SOLUTION KEY: STEADY COMPOSITION OF A RESPUTTERED ALUMINIUM-COPPER FILM

QUESTION

An aluminium-copper interconnect film grows from a vapour while ions strike its surface. Copper is component A and aluminium is component B. All fractions are atomic fractions unless weight is named. The arriving vapour has the copper fraction a = 0.02, and r = 0.5 ions strike the surface per arriving metal atom.

The film is treated as a model with these premises:

• Every arriving metal atom sticks, and no ion is built into the film.
• The ions act on a thin surface layer that is kept mixed, with copper fraction x.
• Each ion removes Y_A x copper atoms and Y_B(1 − x) aluminium atoms, with constant Y_A and Y_B. Removed atoms do not return.
• The layer keeps a fixed number of atoms per area. What it gains in excess is buried below it with the layer's own composition x, and no atoms diffuse afterwards.

The yields are assumed parameters of the model: Y_A = 1.2 and Y_B = 0.6 atoms per ion.

Find the steady copper fraction of the film, and state the condition under which a film grows at all.

1. WRONG ATTEMPT (its answer is false; the lines are numbered for reference)

W1. Per ion, the surface emits Y_A x copper atoms and Y_B(1 − x) aluminium atoms.

W2. In the steady state the emission is stoichiometric, so the emitted atoms have the composition of the supply:

Y_A x / [Y_B(1 − x)] = a/(1 − a).

W3. Solving for x gives

x_w = aY_B / [aY_B + (1 − a)Y_A].

W4. With the data of the question, x_w = 0.0101.

The subscript w marks this wrong value in what follows.

2. THE SYMPTOM

First test: switch off the ions. The result W3 does not contain r. For r = 0 nothing is removed, every arriving atom stays, and the film must have x = a = 0.02. W3 still returns 0.0101. The two agree for 0 < a < 1 if and only if Y_A = Y_B.

Second test: count the atoms that stay. Let E be the number of atoms removed per arriving atom. If the emission has copper fraction a, as W2 demands, then aE copper atoms leave per arriving atom. The copper that stays is a − aE = a(1 − E), and the total that stays is 1 − E. The buried film therefore has the copper fraction

a(1 − E)/(1 − E) = a.

Put into the atom balance with the data of the question, x_w gives buried material with copper fraction 0.0200, while the layer from which it is buried is supposed to have 0.0101. By the premises these two fractions are equal, so the attempt contradicts itself.

3. THE FAULTY LINE

The fault is in W2. It carries a rule for an eroding target over to a growing film.

For a target the rule follows from a balance. Let the bulk of the target have copper fraction c, and let its surface layer, with a fixed number of atoms, have copper fraction s. There is no arriving vapour and no diffusion from the bulk. Each ion removes y = Y_A s + Y_B(1 − s) atoms, and the receding surface takes up y atoms of bulk composition. In the steady state gain equals loss for each component:

cy = Y_A s,
(1 − c)y = Y_B(1 − s).

Division gives Y_A s/[Y_B(1 − s)] = c/(1 − c). The emission is stoichiometric because it is the sole exit from the layer.

The surface layer of a growing film has two exits: emission into the gas and burial in the film. Let e be the copper fraction of the emitted atoms. Per arriving atom, E atoms are emitted and 1 − E are buried, so the copper balance reads

a = Ee + (1 − E)x.

The supply is a weighted mean of emission and film. Suppose now that e = a while the film grows, so that E < 1. Then x = a follows, and with it

Y_A a/[Y_B(1 − a)] = a/(1 − a),

which requires Y_A = Y_B. For unequal yields and 0 < a < 1, stoichiometric emission and growth exclude each other.

4. MENDED DERIVATION

Step 1: balance of each component. Let g = 1 − E be the number of atoms buried per arriving atom:

g = 1 − r[Y_A x + Y_B(1 − x)].

Copper arrives at the rate a, leaves by emission at the rate rY_A x and is buried at the rate gx, all per arriving atom. The same count holds for aluminium. In the steady state

a − rY_A x = gx,   (1)
(1 − a) − rY_B(1 − x) = g(1 − x).   (2)

Step 2: one equation for x. Inserting g in (1) gives

a − rY_A x = x − rY_A x² − rY_B x(1 − x).

The terms with Y_A combine as rY_A x − rY_A x² = rY_A x(1 − x). With

D = r(Y_A − Y_B)

the balance becomes

x + Dx(1 − x) = a,   (3)

or Dx² − (1 + D)x + a = 0.

Step 3: choice of the root. Define f(x) = x + Dx(1 − x) − a. For 0 < a < 1,

f(0) = −a < 0 and f(1) = 1 − a > 0.

For D ≠ 0, f is quadratic. Its opposite signs at the ends mean that exactly one root lies between 0 and 1, and that f rises through zero there. With

S = [(1 + D)² − 4aD]^(1/2)

the two roots are (1 + D ∓ S)/(2D). The slope f′(x) = 1 + D − 2Dx equals +S at the root with the minus sign and −S at the other. The physical root therefore has the minus sign, for positive and for negative D:

x = {1 + D − [(1 + D)² − 4aD]^(1/2)}/(2D).   (4)

Since (1 + D − S)(1 + D + S) = 4aD, the same root can be written

x = 2a/(1 + D + S).   (5)

Form (5) also covers D = 0, where S = 1 and x = a. This includes the case r = 0 that W3 failed.

Step 4: exchange of the labels. Calling aluminium A instead of copper changes a into 1 − a and D into −D. The root S keeps its value, because

(1 − D)² + 4(1 − a)D = (1 + D)² − 4aD.

Formula (4) then returns (D − 1 + S)/(2D), which is 1 − x, as it must be.

Step 5: condition for growth. Equations (1) and (2) give x = a/(g + rY_A) and 1 − x = (1 − a)/(g + rY_B). Their sum is

a/(g + rY_A) + (1 − a)/(g + rY_B) = 1.   (6)

For g ≥ 0 and r > 0 the left side falls as g rises, and it tends to zero for large g. At g = 0 it equals r_c/r, with

r_c = a/Y_A + (1 − a)/Y_B.   (7)

A positive g exists if and only if r < r_c. This is the condition for a growing film.

Step 6: what the yields determine. At given a, the composition depends on the yields and the ion ratio through D alone, provided that r < r_c. The growth rate depends on more than D. If both yields rise by the same amount u, then D and x stay the same, but g falls by ru. The separate yields thus decide whether (4) describes a film.

Step 7: approach to the steady state. Let N be the fixed number of atoms per area in the mixed layer, and let τ be the number of atoms that have arrived per area, divided by N. The copper balance of the layer is

dx/dτ = a − rY_A x − g(x)x = −f(x).

In the setting rY_A = 0.600 and rY_B = 0.300. Both are below 1, so g(x) is positive at every composition and the layer is buried throughout. Below the steady root f is negative and x rises; above it f is positive and x falls. The steady composition is therefore stable, and a small deviation decays as exp(−Sτ).

Let the ions be switched on when the layer has x = a. Call the steady root x₁ and the other root x₂ = (1 + D + S)/(2D). Then f(x) = D(x − x₁)(x₂ − x), and D(x₂ − x₁) = S. The excess over x₁ has fallen to one tenth at x_e = x₁ + (a − x₁)/10. Integrating dτ = −dx/f from a to x_e gives

τ = (1/S) ln[10(x₂ − x_e)/(x₂ − a)].

With the data of the question this is 1.78 arriving atoms per atom of the layer.

5. NUMERICAL ANSWER AND SIZE OF THE ERROR

The data give D = 0.300 and S = 1.291. Formula (4) then yields

x = 0.01544.

The limiting ion ratio is r_c = 1.65, above the given r = 0.5, so the film grows. Per arriving atom, g = 0.695 atoms stay. The emitted atoms have the copper fraction 0.0304, which is higher than the supply's 0.02; the film is correspondingly poorer in copper than the supply.

Comparison with the wrong attempt:

Supply: 0.02
Film, correct: 0.01544
Film, wrong attempt: 0.01010

The wrong value lies 34.6 percent below the correct one. Measured from the supply, the correct loss of copper fraction is 0.00456, and the attempt claims 0.00990. It overstates the depletion by a factor of 2.17.

In weight the copper fraction is xm_A/[xm_A + (1 − x)m_B]. With the atomic masses m_A = 63.546 amu and m_B = 26.982 amu, the correct film has 3.56 weight percent copper, against 2.35 weight percent in the wrong attempt.

The sign of the error follows without numbers. Inserting x_w in f and using (7) gives

f(x_w) = (r − r_c)(Y_A − Y_B)x_w(1 − x_w).

For Y_A > Y_B and 0 < r < r_c this is negative, so x_w lies below the steady root. In the same case f(a) = Da(1 − a) is positive, so a lies above it. Hence

x_w < x < a.

At r = r_c the expression for f(x_w) vanishes and x = x_w. The wrong answer is thus the limit reached when growth stops: everything that arrives is then emitted again, burial ends, and the emission has to match the supply.

The steady copper fraction x starts at the supply value a without ions and falls steadily as r grows, meeting the constant wrong value x_w only at the growth limit r_c = 1.65. The plot shows x against r up to this limit, with a = 0.02, Y_A = 1.2 and Y_B = 0.6 held fixed.

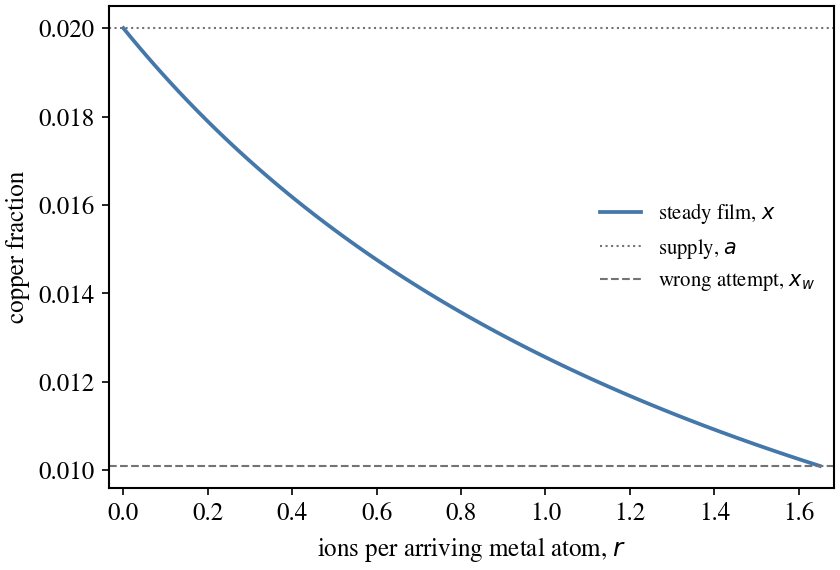

The following values keep a and the yields of the question and vary r:

r = 0.1: x = 0.01889, g = 0.939, x_w/x = 0.535
r = 0.5: x = 0.01544, g = 0.695, x_w/x = 0.654
r = 1.0: x = 0.01256, g = 0.392, x_w/x = 0.804
r = 1.5: x = 0.01058, g = 0.0905, x_w/x = 0.955

The ratio x_w/x rises towards 1 as the net growth g falls towards zero. The relative error is largest under weak bombardment, where the film stays close to the supply.

The slip also spoils the choice of a source. Let the film be required to have the copper fraction 0.02 at the same r and the same yields. Equation (3) gives the necessary supply directly:

a = x + Dx(1 − x) = 0.0259.

Line W2, solved for a, would prescribe

a = xY_A/[xY_A + (1 − x)Y_B] = 0.0392.

By (4), a film grown from that supply has the copper fraction 0.0304, which is 51.9 percent more than required.

FINAL ANSWER

For r < a/Y_A + (1 − a)/Y_B and D = r(Y_A − Y_B) ≠ 0, the steady film composition is

x = {1 + D − [(1 + D)² − 4aD]^(1/2)}/(2D),

with x = a for D = 0. The model film of the question has the copper fraction x = 0.01544.